**How a Harman reading on a hot PbTe bar responds to changes**

A current through a thermoelectric bar carries Peltier heat from one end to the other. The resulting temperature difference adds a Seebeck voltage to the ohmic one, and the ratio of the two voltages gives the figure of merit. Radiation from a hot bar alters that ratio. The questions below ask how the reading responds when one condition is changed.

**The relation with heat loss**

A bar of length L, cross-section A and perimeter P lies between x = −L/2 and x = +L/2. It hangs in vacuum inside a much larger enclosure at temperature T. The temperature is uniform over each cross-section and equals T + θ(x). The Seebeck coefficient S, the resistivity ρ and the thermal conductivity κ at zero current are constant along the bar. The leads have zero Seebeck coefficient, the contacts have no resistance, and the voltage is taken at the end faces by wires that carry no current. All wires at one end together conduct heat to the enclosure with conductance G, equal at both ends. The end faces do not radiate.

The current I counts as positive along +x, and V is the potential at the left end minus that at the right end. All temperature changes are kept to first order in I, so Joule heat, which is quadratic in I, drops out.

A grey side surface of emissivity ε loses εσ[(T + θ)⁴ − T⁴] per unit area, where σ is the Stefan–Boltzmann constant. To first order in θ this is hθ, with

h = 4εσT³.

The heat flow along the bar is STI − κAθ′. Its decrease along x supplies the side loss, so

κAθ″ = hPθ, or θ″ = m²θ with m² = hP/(κA).

At the right end the arriving heat leaves through the wires:

STI − κAθ′(L/2) = Gθ(L/2).

The left end obeys the mirrored condition, so θ is odd in x and proportional to sinh(mx). With u = mL/2, the end condition gives the temperature difference between right and left end,

ΔT = (STIL/κA) · f, f = 1/[u coth u + GL/(2κA)].

The two wire sets act as conductances G in series through the enclosure. They therefore place G/2 in parallel with the bar's own conductance K = κA/L.

The steady voltage is V = IρL/A + SΔT. At a frequency so high that the temperature cannot follow, ΔT vanishes and the resistance is R_ac = ρL/A. The reading Y is therefore

Y = V_Seebeck/V_ohmic = R_dc/R_ac − 1 = ZT · f, ZT = S²T/(ρκ).

Without side loss and without heat flow in the wires, f = 1 and Y = ZT, which is the Harman relation. With side loss alone,

f = tanh(u)/u = 1 − m²L²/12 + …

**The baseline**

The model bar stands for doped PbTe at 700 K. It is 10 mm long, has a square cross-section of side w = 2 mm, and carries 10 mA. The assumed parameters are S = 0.22 mV/K, ρ = 2 × 10⁻⁵ Ω m, κ = 2 W/(m K) and ε = 0.5. The baseline has G = 0.

These values give h = 38.9 W/(m² K), u = 0.986 and f = 0.766. The true ZT of the model is 0.847, while the reading is 0.649. The temperature difference is 1.48 K, less than a hundredth of T.

**The question**

One condition is changed at a time, and S, ρ, κ and the rest keep their baseline values unless named. Does the reading Y rise or fall, and by what factor?

1. The current is doubled.
2. The length is doubled.
3. The side w of the square cross-section is doubled.
4. The emissivity is halved.
5. Bar and enclosure are both brought to 800 K.
6. The thermal conductivity is halved.
7. Wires with an assumed conductance G = 0.2 mW/K are attached at each end.

**Prediction by reasoning**

For changes 1 to 6, the loss enters through one number,

u² = (hPL/4)/K.

It compares the conductance from the whole side surface to the enclosure with four times the conductance along the bar. The sensitivity of f to u follows by differentiation:

d ln f/d ln u = g − 1, g = 2u/sinh(2u).

The series of sinh(z)/z is 1 + z²/6 + … with positive coefficients. Hence g falls steadily from 1 towards 0 as u grows, and the exponent g − 1 lies between −1 and 0. If u grows by a factor c, f falls, but by less than the factor c. This rule settles most of the signs and bounds the sizes.

*Change 1, current.* The ohmic voltage is proportional to I. The Peltier heat, ΔT and the Seebeck voltage are also proportional to I. Their ratio stays the same to the order kept.

*Change 2, length.* A longer bar has more side surface and a smaller conductance along its axis. Both effects raise the loss, and u doubles. The reading must fall, to a value between half the baseline and the baseline. The ohmic voltage doubles, while ΔT, proportional to tanh u at fixed m, grows by less than a factor of two.

*Change 3, width.* For a square bar P/A = 4/w. Doubling w halves m² and divides u by √2. The reading rises by a factor between 1 and √2. The larger cross-section reduces the ohmic voltage too, so the fourfold fall of the current density does not enter the ratio.

*Change 4, emissivity.* Halving ε halves h and also divides u by √2. The reading must respond exactly as in change 3, although one change concerns the surface and the other the shape.

*Change 5, temperature.* Two effects compete. The true ZT grows in proportion to T, while h grows as T³ and u as T^(3/2). Combining them gives

d ln Y/d ln T = 1 + (3/2)(g − 1) = (3g − 1)/2.

The sign depends on whether g exceeds 1/3. At the baseline g = 0.560, so the reading starts to rise, but more slowly than T. At a higher temperature g reaches 1/3 and the rise ends.

*Change 6, thermal conductivity.* Halving κ doubles the true ZT. It also makes conduction along the bar weaker relative to radiation, and u grows by √2. The exponent is

d ln Y/d ln κ = −1 − (g − 1)/2 = −(1 + g)/2,

which lies between −1 and −1/2. The reading rises by a factor between √2 and 2, so it understates the improvement.

*Change 7, wires.* The wires offer a further path for heat, so ΔT and the reading fall. Relative to the baseline, the reading is multiplied by

u coth u/[u coth u + (G/2)/K].

Since tanh u < u, the term u coth u exceeds 1. The same wires therefore take a smaller fraction from a radiating bar than from one without side loss.

**Prediction by calculation**

The formulas for u, f and ZT, evaluated with the changed parameter, give the following values. The last column is the reading divided by the baseline reading.

| Condition | True ZT | u | f | Y | Y/Y_baseline |
|---|---|---|---|---|---|
| Baseline | 0.847 | 0.986 | 0.766 | 0.649 | 1 |
| 1. Current doubled | 0.847 | 0.986 | 0.766 | 0.649 | 1 |
| 2. Length doubled | 0.847 | 1.97 | 0.488 | 0.413 | 0.636 |
| 3. Width doubled | 0.847 | 0.697 | 0.864 | 0.732 | 1.13 |
| 4. Emissivity halved | 0.847 | 0.697 | 0.864 | 0.732 | 1.13 |
| 5. Temperature raised | 0.968 | 1.20 | 0.693 | 0.671 | 1.03 |
| 6. κ halved | 1.69 | 1.39 | 0.634 | 1.07 | 1.65 |
| 7. Wires attached | 0.847 | 0.986 | 0.699 | 0.592 | 0.913 |

Every ratio has the predicted sign and lies within the predicted bounds. Three of the changes deserve a closer look.

*The longer bar and the truncated series.* For the baseline, 1 − m²L²/12 equals 0.676, below the full factor 0.766. For the doubled length the truncated expression gives −0.297. This negative value would reverse the sign of the Seebeck voltage, whereas tanh(u)/u is positive for every u > 0. The doubled bar therefore requires the full function. Its temperature difference is 1.27 times that of the baseline, while its ohmic voltage is twice as large. The reading falls because the Seebeck voltage fails to keep pace.

*The hotter bar and a false maximum.* From 700 K to 800 K the true ZT of the model rises by a factor 1.14, but the reading rises by only 1.03. The condition g = 1/3 is met at u = 1.42. Since u grows as T^(3/2), this corresponds to

T_max = 700 K × (1.42/0.986)^(2/3) = 892 K.

Above T_max the reading falls with temperature, while the model's true ZT continues to grow in proportion to T. The maximum belongs to the radiation loss. It would be a mistake to assign it to S, ρ or κ, which are constant here.

The reading passes through a broad maximum at T_max, while the true ZT keeps rising along a straight line. Both are plotted against the common temperature of bar and enclosure, for the baseline bar with L = 10 mm, w = 2 mm, ε = 0.5 and G = 0, and with S, ρ and κ held at their baseline values. The gap between the two curves, which is the part of ZT hidden by radiation, widens steadily with temperature.

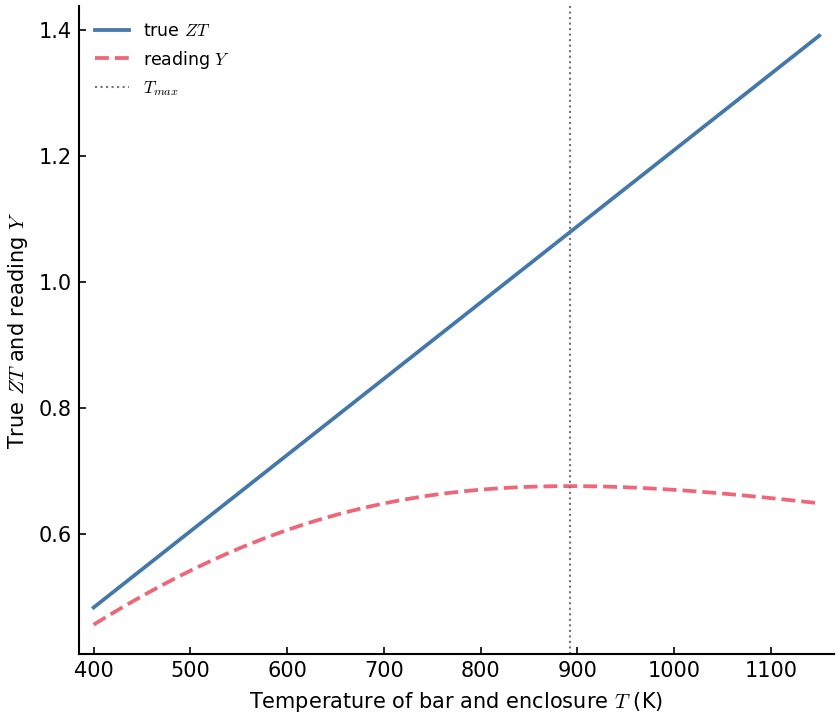

*The wires and the radiating surface.* The bar's conductance is K = 0.800 mW/K, so (G/2)/K = 0.125. Without radiation, the wires would reduce the reading by the fraction 0.111. With radiation, the fraction is 0.0874. The two losses cannot be corrected by multiplying two separately calculated factors, because their contributions add in the denominator of f:

ZT = Y[u coth u + (G/2)/K].

With the reading 0.592 from the table, this formula returns the model's true ZT of 0.847.

**What the responses distinguish**

A change of current leaves the ratio fixed to first order. A change of length, width or emissivity alters the reading at fixed ZT and so reveals heat loss. A change of temperature or thermal conductivity alters both ZT and f.

Length offers a way to separate ZT from f within the stated premises. As L tends to zero at fixed A, P, h and G, u coth u tends to 1 and GL/(2κA) tends to 0. The reading then tends to ZT. For small L the side loss lowers Y by a fraction proportional to L², and the wires lower it by a fraction proportional to L.